\section{Perturbative selection and extrapolation of selected-CI trial functions}

Let $H$ be a real symmetric Hamiltonian in a finite orthonormal basis of Slater determinants, restricted to one symmetry sector. Its lowest eigenvalue is the full configuration interaction (FCI) energy $E_{\rm FCI}$, the next is $E_1$, and the highest is $E_{\max}$. A selected-CI trial function $\Psi$ is the real, normalised lowest eigenvector of $H$ within a subset of the determinants, called internal, and has the energy $E_{\rm var}$. For each remaining, external, determinant $a$ define
\begin{equation}
V_a=\langle a|H|\Psi\rangle ,\qquad \Delta_a=H_{aa}-E_{\rm var}.
\end{equation}
Two premises hold throughout: $\Delta_a>0$ for every external determinant, and $E_{\rm var}<E_1$. Energies are in hartree.

\subsection*{Problem 1. Adding one determinant}

Mix one external determinant into $\Psi$, keeping the ratios of the internal coefficients fixed. Find its coefficient and the energy change, take the limit of small coupling, and bound the error of the limiting energy.

\paragraph{Solution.}
The function $\Psi+t_a|a\rangle$ is stationary, with energy $E_{\rm var}+\delta_a$, when
\begin{equation}
\begin{pmatrix}0&V_a\\ V_a&\Delta_a\end{pmatrix}
\begin{pmatrix}1\\ t_a\end{pmatrix}
=\delta_a\begin{pmatrix}1\\ t_a\end{pmatrix}.
\end{equation}
The second row gives $t_a$, and the first row, $\delta_a=V_at_a$, then gives
\begin{equation}
t_a=-\frac{V_a}{\Delta_a-\delta_a},\qquad
\delta_a=-\frac{V_a^2}{\Delta_a-\delta_a}.
\label{eq:sci-implicit}
\end{equation}
The lower root of this quadratic equation is
\begin{equation}
\delta_a=\frac{\Delta_a-\sqrt{\Delta_a^2+4V_a^2}}{2}
=-\frac{V_a^2}{\Delta_a}+\frac{V_a^4}{\Delta_a^3}-\dots ,
\end{equation}
where the series converges for $2|V_a|<\Delta_a$. To leading order in $V_a/\Delta_a$, the energy change and the coefficient are therefore
\begin{equation}
e_a=\frac{|\langle a|H|\Psi\rangle|^2}{E_{\rm var}-H_{aa}},\qquad
c_a=\frac{\langle a|H|\Psi\rangle}{E_{\rm var}-H_{aa}}.
\label{eq:sci-criterion}
\end{equation}
Since $e_a\le0$, the lowering in this limit is $|e_a|$. Equation~\eqref{eq:sci-implicit} implies $|\delta_a|\le|e_a|$, and subtraction yields
\begin{equation}
0\le\delta_a-e_a=\frac{V_a^2\,|\delta_a|}{\Delta_a(\Delta_a+|\delta_a|)}\le c_a^2\,|e_a|.
\end{equation}
By the variational principle, relaxing the internal coefficients as well cannot raise the energy. Adding $a$ and rediagonalising thus lowers $E_{\rm var}$ by at least $(1-c_a^2)|e_a|$. For $c_a^2\ll1$ this gives the selection criterion: add the determinants with the largest $|e_a|$.

\subsection*{Problem 2. Summing over the external space}

Show that the sum of the $e_a$ is a second-order perturbation energy, and find when it vanishes.

\paragraph{Solution.}
Let $P$ project on the internal space, and take the Epstein--Nesbet partition
\begin{equation}
H_0=PHP+\sum_a|a\rangle H_{aa}\langle a|,\qquad W=H-H_0 .
\end{equation}
Then $H_0\Psi=E_{\rm var}\Psi$. This level is nondegenerate, because $\Delta_a>0$ and because, by Cauchy's interlacing theorem, the other internal eigenvalues are at least $E_1$. As $PWP=0$, the first-order energy vanishes and $W$ does not couple $\Psi$ to other internal states. Its action on $\Psi$ is the residual
\begin{equation}
|r\rangle=W|\Psi\rangle=(H-E_{\rm var})|\Psi\rangle=\sum_aV_a|a\rangle .
\end{equation}
Rayleigh--Schr\"odinger theory now gives the first-order function $\sum_ac_a|a\rangle$ and the second-order energy
\begin{equation}
E_{\rm PT2}=\sum_ae_a=-x,\qquad x=\sum_a\frac{V_a^2}{\Delta_a}\ge0 .
\label{eq:sci-pt2}
\end{equation}
No term of $x$ is negative, so $E_{\rm PT2}=0$ is equivalent to $r=0$, that is, to $\Psi$ being an eigenvector of the full matrix.

One stage of selected CI consists of diagonalising in the internal space, evaluating Eq.~\eqref{eq:sci-criterion}, and moving the determinants with the largest $|e_a|$ into that space. The stages have nested internal spaces and nonincreasing $E_{\rm var}$, and each supplies a point $(E_{\rm PT2},E_{\rm var})$.

\subsection*{Problem 3. Relating the variational error to $E_{\rm PT2}$}

Without expanding in $W$, express $E_{\rm var}-E_{\rm FCI}$ through the residual. Show that its ratio to $x$ is bounded above and below.

\paragraph{Solution.}
Let $K$ be the restriction of $H-E_{\rm FCI}$ to the orthogonal complement of $\Psi$. For a unit vector $\chi$ in that complement, Ky Fan's inequality for two orthonormal vectors reads
\begin{equation}
E_{\rm var}+\langle\chi|H|\chi\rangle\ge E_{\rm FCI}+E_1 .
\end{equation}
The spectrum of $K$ thus lies between $E_1-E_{\rm var}>0$ and $E_{\max}-E_{\rm FCI}$. Hence $K$ is invertible, and the FCI ground state is not orthogonal to $\Psi$. Scale that state to $\Psi+\eta$ with $\langle\Psi|\eta\rangle=0$. Projecting its eigenvalue equation on $\Psi$ and on the complement gives
\begin{equation}
E_{\rm var}-E_{\rm FCI}+\langle r|\eta\rangle=0,\qquad |r\rangle+K|\eta\rangle=0 .
\end{equation}
Eliminating $\eta$ leaves $E_{\rm var}-E_{\rm FCI}=\langle r|K^{-1}|r\rangle$. For $r\ne0$, Eq.~\eqref{eq:sci-pt2} turns this into
\begin{equation}
E_{\rm var}=E_{\rm FCI}-\kappa\,E_{\rm PT2},\qquad
\kappa=\frac{\langle r|K^{-1}|r\rangle}{\sum_aV_a^2/\Delta_a}.
\label{eq:sci-line}
\end{equation}
Numerator and denominator are both quadratic forms in $r$, so the length of the residual cancels from $\kappa$. Bounding each form by its extreme eigenvalues gives
\begin{equation}
\frac{\min_a\Delta_a}{E_{\max}-E_{\rm FCI}}\le\kappa\le\frac{\max_a\Delta_a}{E_1-E_{\rm var}}.
\end{equation}
From stage to stage $E_1-E_{\rm var}$ does not decrease, and $\Delta_a\le E_{\max}-E_{\rm FCI}$. One finite upper bound on $\kappa$ therefore serves for the whole sequence, and $E_{\rm var}\to E_{\rm FCI}$ as $E_{\rm PT2}\to0$.

\subsection*{Problem 4. Extrapolating and balancing}

(a) State when $E_{\rm var}$ is nearly linear in $E_{\rm PT2}$, and find the error of a linear extrapolation through two stages. (b) Call the trial functions of two systems $A$ and $B$ balanced when their variational errors are equal. Find the imbalance at matched $E_{\rm PT2}$.

\paragraph{Solution.}
(a) Suppose that $|\kappa-\bar\kappa|\le\epsilon$ over a range of stages, with $\bar\kappa$ constant. By Eq.~\eqref{eq:sci-line}, each point then lies within $\epsilon x$ of the line with slope $-\bar\kappa$ and intercept $E_{\rm FCI}$. The relation is nearly linear when $\epsilon\ll\bar\kappa$.

For two stages with $x_1>x_2$, insert $E_{{\rm var},i}=E_{\rm FCI}+\kappa_ix_i$ into the intercept of the line through them:
\begin{equation}
E_{\rm ext}=\frac{x_1E_{{\rm var},2}-x_2E_{{\rm var},1}}{x_1-x_2}
=E_{\rm FCI}+\frac{x_1x_2}{x_1-x_2}\,(\kappa_2-\kappa_1).
\label{eq:sci-extrap}
\end{equation}
The extrapolation returns $E_{\rm FCI}$ for any constant $\kappa$. The sum $E_{\rm var}+E_{\rm PT2}$ has the error $(\kappa-1)x$, which vanishes for $\kappa=1$.

(b) Applying Eq.~\eqref{eq:sci-line} to each system gives the error of the energy difference,
\begin{equation}
\begin{aligned}
b&=(E_{\rm var}^B-E_{\rm var}^A)-(E_{\rm FCI}^B-E_{\rm FCI}^A)\\
&=(\kappa_B-\kappa_A)\,x_A+\kappa_B\,(x_B-x_A).
\end{aligned}
\label{eq:sci-balance}
\end{equation}
Matching $E_{\rm PT2}$ removes the second term. What remains is, in magnitude, the fraction $|\kappa_B/\kappa_A-1|$ of the variational error of $A$. Matched $E_{\rm PT2}$ therefore balances the trial functions to the extent that their slopes agree.

\subsection*{Problem 5. A model of the oxygen atom in cc-pVTZ}

The cc-pVTZ basis of oxygen consists of $[4s3p2d1f]$ shells of spherical functions. Take the reference configurations $1s^22s^22p^4$ with $M_S=1$ for O and $1s^22s^22p^3$ with $M_S=3/2$ for O$^+$.

(a) Count the orbitals, and the determinants of the neutral atom before spatial symmetry is imposed.

(b) Form a model space from the reference $|0\rangle$ and the determinants $|a\rangle$, $a=1,2,\dots$, in which the $2s$ pair is moved into the $a$th empty orbital. Measure the energy of each species from its own reference, so that $H_{00}=0$. For $a\ge1$ take the assumed matrix elements
\begin{equation}
H_{aa}=d+sa,\qquad H_{0a}=v\,q^{a-1},\qquad H_{a,a+1}=w,
\end{equation}
with their symmetric partners and all others zero. The assumed parameters are $s=0.1$, $v=0.15$ and $w=0.2$ for both species, $d=3$ and $q=0.85$ for O, and $d=4$ and $q=0.7$ for O$^+$. All resulting energies belong to this model, whose FCI energy is the lowest eigenvalue of this matrix. Starting from $|0\rangle$, select three determinants per stage and extrapolate the energy of O.

(c) Balance a trial function of O$^+$ against that of O with nine added determinants.

\paragraph{Solution.}
(a) There are $4+3\cdot3+2\cdot5+7=30$ orbitals. Five electrons of one spin and three of the other give
\begin{equation}
\binom{30}{5}\binom{30}{3}=5.79 \times 10^{8}
\end{equation}
determinants. Either reference occupies five spatial orbitals and leaves $25$ empty, so the model space has dimension $26$.

(b) Diagonalising the full model matrices gives $E_{\rm FCI}=-0.0219858$ for O and $-0.0098680$ for O$^+$, with $E_1=2.89$ and $3.89$, respectively. Since $E_{\rm var}\le0$ while $E_1$ and all external $H_{aa}$ are positive, both premises hold.

At the first stage $|e_a|=v^2q^{2a-2}/(d+sa)$ decreases with $a$, so $a=1,2,3$ are selected. For $\Psi=\sum_{k=0}^nC_k|k\rangle$ with $n\ge1$, the couplings are
\begin{equation}
V_{n+1}=C_0\,v\,q^n+w\,C_n,\qquad V_a=C_0\,v\,q^{a-1}\quad(a\ge n+2).
\end{equation}
Thus $|e_a|$ decreases for $a\ge n+2$. Evaluation gives $|e_{n+1}|>|e_{n+2}|$ at each selection needed below, so the determinants enter in the order of their index. Equations~\eqref{eq:sci-pt2} and \eqref{eq:sci-line} give the following values.

\begin{center}
\begin{tabular}{lrrrr}
\hline
Species & $n$ & $E_{\rm var}$ & $E_{\rm PT2}$ & $\kappa$\\
\hline
O & 3 & $-0.0146529$ & $-0.0080143$ & $0.9150$\\
O & 6 & $-0.0194120$ & $-0.0027918$ & $0.9219$\\
O & 9 & $-0.0210792$ & $-0.0009777$ & $0.9273$\\
O & 12 & $-0.0216666$ & $-0.0003425$ & $0.9319$\\
\hline
O$^+$ & 3 & $-0.0088516$ & $-0.0010786$ & $0.9424$\\
O$^+$ & 6 & $-0.0097551$ & $-0.0001194$ & $0.9459$\\
O$^+$ & 9 & $-0.0098554$ & $-0.0000133$ & $0.9489$\\
\hline
\end{tabular}
\end{center}

For O, $|E_{\rm PT2}|$ falls by a factor of $23.4$ while the largest $\kappa$ exceeds the smallest by $1.8$\%, so the points are nearly collinear. Equation~\eqref{eq:sci-extrap} with $n=9$ and $n=12$ gives
\begin{equation}
E_{\rm ext}=-0.0219834,\qquad E_{\rm ext}-E_{\rm FCI}=0.0000024.
\end{equation}
This error is smaller in magnitude than those of $E_{\rm var}+E_{\rm PT2}$ and of $E_{\rm var}$ at $n=12$, which are $-0.0000233$ and $0.0003192$.

The straight line through the last two stages of O also passes close to the two earlier ones in the plot of $E_{\rm var}$ against $E_{\rm PT2}$, and it meets $E_{\rm PT2}=0$ only $0.0000024$ hartree above the model's $E_{\rm FCI}$. Its slope is $-0.925$. All four stages lie below the line $\kappa=1$, on which $E_{\rm var}+E_{\rm PT2}$ would be exact, so that sum falls below $E_{\rm FCI}$ at each of them.

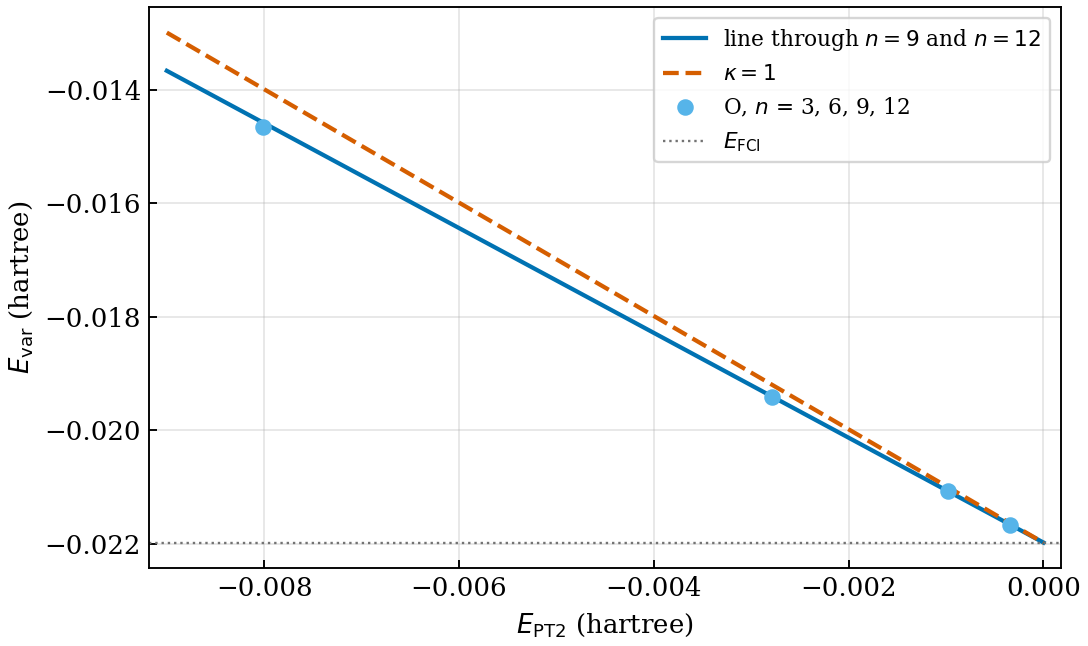

(c) Let $A$ be O and $B$ be O$^+$. With the chosen zeros of energy, $E_{\rm FCI}^B-E_{\rm FCI}^A=0.0121178$ is the correlation contribution to the model's ionisation energy. Expansions of equal length, $n=9$ for both species, miss it by $b=-0.0008941$.

The tabulated cation stage whose $E_{\rm PT2}$ is closest to that of O at $n=9$ is $n=3$. For this pair the slope term of Eq.~\eqref{eq:sci-balance} is $0.0000148$ and the remaining mismatch of $E_{\rm PT2}$ contributes $0.0000950$, so that
\begin{equation}
b=0.0001098.
\end{equation}
Choosing the cation's trial function by its $E_{\rm PT2}$ raises its variational energy, yet reduces the error of the model's ionisation energy in magnitude by a factor of $8.1$.